**Holomorphic RHF solutions and continuation through the Coulson–Fischer point**

**Premises and conventions**

Two electrons occupy orbitals expanded in n real, orthonormalised basis functions with real integrals. Coefficients may be complex, but no complex conjugate is taken anywhere: an orbital c is normalised by c·c = Σ c_i² = 1, and its energy is built from products of coefficients. Vectors c and −c count as one solution. Repulsion integrals are written (pq|rs), with p and q belonging to electron 1. A solution is a stationary point of the energy under the normalisation constraint.

**1. Counting the RHF solutions**

With both electrons in c, the energy on c·c = 1 equals the quartic form

Q(c) = 2(c·hc)(c·c) + (cc|cc).

The Lagrange condition is ∇Q = 2λc. Taking the product with c and using Euler's theorem, c·∇Q = 4Q, gives λ = 2E. Hence

G(c) ≡ ¼∇Q(c) = E c.  (1)

Written out, this is [h + J(c)]c = εc with ε = E − c·hc, the closed-shell Hartree–Fock equation. Each component of G is a cubic polynomial.

To count solutions, consider the n homogeneous cubic equations

G(c) − μ²c = 0  (2)

for the n + 1 unknowns [c:μ], defined up to a common factor. If their number of solutions is finite, Bézout's theorem gives 3ⁿ, counted with multiplicity. One is c = 0, μ = 1. It is simple, because the derivative of (2) with respect to c is there minus the unit matrix. This leaves 3ⁿ − 1. If μ ≠ 0, the points [c:μ] and [c:−μ] are different but describe the same line of vectors c. If also c·c ≠ 0, that line can be normalised and gives one solution of (1). When all remaining roots are simple and have μ ≠ 0 and c·c ≠ 0, the number of solutions is therefore

N = (3ⁿ − 1)/2.  (3)

These conditions hold for generic coefficients. Each failure (a multiple root, a root with μ = 0, a line with c·c = 0) is the solvability of polynomial equations on a projective space, so by elimination theory it occupies a closed algebraic subset of the coefficients of Q. One example outside all these subsets shows that they are proper. Take Q = Σ a_i c_i⁴ with a_i > 0. For μ = 1, (2) reads a_i c_i³ = c_i, so each c_i is 0 or ±1/√a_i. These are 3ⁿ distinct roots, which exhaust Bézout's number and so are simple. For μ = 0 the equations force c = 0, which is no projective point. Every nonzero root has c·c > 0. "Generic" thus refers to the integrals as free parameters.

A real RHF solution also solves (1). If (2) has finitely many complex solutions, N bounds the number of real ones: a constant shift of the energy makes E ≠ 0 for all normalised solutions, and each then uses two of the 3ⁿ − 1 roots. Finiteness over the complex numbers is needed here; isolation among real vectors alone does not supply it.

**2. Two functions related by symmetry**

Let n = 2, with a reflection that leaves the orbital g unchanged and reverses the sign of u. Every normalised complex orbital has the form cosθ g + sinθ u. Let the spin-up and spin-down orbitals have angles α and β. Their energy is

E(α,β) = h_g(cos²α + cos²β) + h_u(sin²α + sin²β) + J_gg cos²α cos²β + J_uu sin²α sin²β + J_gu(cos²α sin²β + sin²α cos²β) + K sin2α sin2β,  (4)

where J_pq = (pp|qq) and K = (gu|gu).

Set α = θ and β = σθ. The choice σ = +1 is RHF, and σ = −1 is a UHF pair whose two orbitals are mirror images. Exchange of spins gives E(α,β) = E(β,α), and reflection gives E(α,β) = E(−α,−β). Therefore ∂E/∂α = σ ∂E/∂β on the line β = σα. The derivative across the line vanishes, and stationarity along it suffices.

With y = sin²θ, (1 − y)² = (1 − y) − y(1 − y) and y² = y − y(1 − y), (4) becomes

E_σ(y) = (1 − y)E_g + yE_u − y(1 − y)D_σ,  (5)

E_g = 2h_g + J_gg, E_u = 2h_u + J_uu, D_σ = L − 4σK, L = J_gg + J_uu − 2J_gu.

Since dy/dθ = sin2θ, stationarity requires sin2θ = 0 or dE_σ/dy = 0. The first gives g² (y = 0) and u² (y = 1). For D_σ ≠ 0 the second gives

y_σ = ½ + (E_g − E_u)/(2D_σ),  (6)

E_σ = (E_g + E_u)/2 − D_σ/4 − (E_g − E_u)²/(4D_σ).  (7)

The two signs of sinθ form a pair. Its amplitude m = sin2θ obeys

m² = 4y(1 − y) = 1 − (E_g − E_u)²/D_σ².  (8)

For σ = +1, m measures the charge imbalance. For σ = −1 the spin density is 2 sin2θ gu. The pair is real when |E_g − E_u| ≤ |D_σ|; beyond that m is imaginary, while (7) remains real. With m ≠ 0, g², u² and the σ = +1 pair are four solutions, in agreement with (3).

**3. The Hubbard dimer**

Let two sites have hopping element −t, with t > 0, and on-site repulsion U. Then g and u are the even and odd site combinations, with h_g = −t and h_u = t. All of J_gg, J_uu, J_gu and K equal U/2. Hence L = 0, D_σ = −2σU, E_g = −2t + U/2 and E_u = 2t + U/2. For U ≠ 0, (6) and (7) give

ionic RHF pair: y = ½ + t/U, E = U + 2t²/U,

UHF pair: y = ½ − t/U, E = −2t²/U,

and for both m = ±√(1 − 4t²/U²).

The RHF count can be checked in site coefficients. There Q = −4t c₁c₂(c₁² + c₂²) + U(c₁⁴ + c₂⁴), and the condition that G be parallel to c is

c₁∂Q/∂c₂ − c₂∂Q/∂c₁ = −4(c₁² − c₂²)[t(c₁² + c₂²) + U c₁c₂] = 0.  (9)

The first factor gives g² and u², the second the ionic pair.

As U falls through 2t, the UHF pair merges with g² at the Coulson–Fischer point. For 0 < U < 2t it continues with y < 0, so sinθ and m are imaginary and cosθ is real. The ionic pair merges with u² at the same U and continues with y > 1.

The continuation of both pairs through U = 2t is plotted here as the energies of the four RHF solutions and the UHF pair against U/t, with t as the unit of energy. At the marked value the UHF curve touches that of g² and the ionic curve touches that of u², and both run on smoothly. On either side of it the UHF energy lies below that of g², and the ionic energy above that of u².

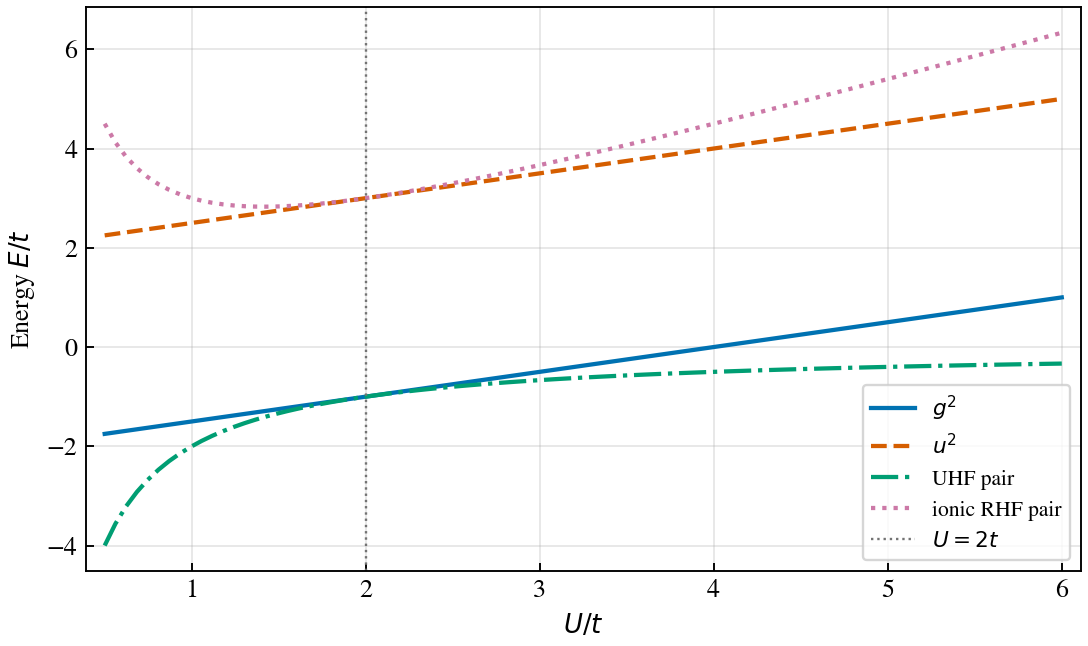

For complex U, the UHF orbitals are fixed by

tanθ = ±√[(U − 2t)/(U + 2t)],  (10)

and the ionic orbitals by the reciprocal ratio under the root. Both have square-root branch points at U = 2t and U = −2t, and one circuit around either point exchanges the members of a pair. The energies are rational in U and have no branch point. At U = 0, tanθ = ±i, so c·c = 0: normalisation fails and the energy has a pole. As U → 0 from above, the UHF energy tends to −∞ while the Hamiltonian stays bounded, so a holomorphic energy is no variational upper bound.

**4. Illustration: H₂ in STO-3G**

Atomic units are used, and energies include the nuclear repulsion 1/R. Each atom carries one function χ = Σ d_i(2a_i/π)^(3/4) exp(−a_i r²), with the given basis parameters

a = 3.42525091, 0.62391373, 0.16885540;

d = 0.15432897, 0.53532814, 0.44463454.

With overlap S, the orbitals are g = (χ₁ + χ₂)/√(2 + 2S) and u = (χ₁ − χ₂)/√(2 − 2S). Coulomb integrals follow from the Fourier transforms of the densities,

(ρ|ρ′) = (2/π) ∫₀^∞ dk ∫₀¹ dw Re[ρ(k,w) ρ′(k,w)*],  (11)

where w is the cosine of the angle between the wave vector and the bond. The conjugate here comes from Fourier transformation of real densities, not from the orbital coefficients. For two normalised Gaussian densities with exponents p and q at distance X, (11) becomes

(ρ|ρ′) = 2√(γ/π) ∫₀¹ ds exp(−γX²s²), γ = pq/(p + q).  (12)

Nuclear attraction uses point charges for ρ′, so that γ = p.

Because L = (gg − uu|gg − uu), (11) is the integral of a square, as it is for K. Thus L ≥ 0, K > 0 and D₋ > 0 at every R, so the UHF pair exists throughout as a holomorphic solution.

At R = 1.4 bohr, in hartree:

E_g = -1.1167, E_u = 0.4606, L = 0.0450, K = 0.1813.

UHF pair: D₋ = 0.7700, y = -0.5242, m = ±1.7878 i, E = -1.3283.

Ionic RHF pair: D₊ = -0.6801, y = 1.6597, m = ±2.0926 i, E = 0.7565.

At R = 4.0 bohr, in hartree:

E_g = -0.7611, E_u = -0.5590, L = 0.0043, K = 0.2651.

UHF pair: D₋ = 1.0648, y = 0.4051, m = ±0.9818, E = -0.9358.

Ionic RHF pair: D₊ = -1.0562, y = 0.5957, m = ±0.9815, E = -0.3863.

At both lengths there are four holomorphic RHF solutions. Two are real at the shorter length and all four at the longer. The difference E_u − E_g − D₋ changes from positive to negative between the two lengths. It is continuous in R, so it vanishes at an intermediate Coulson–Fischer point, where y₋ = 0 and the UHF pair meets g².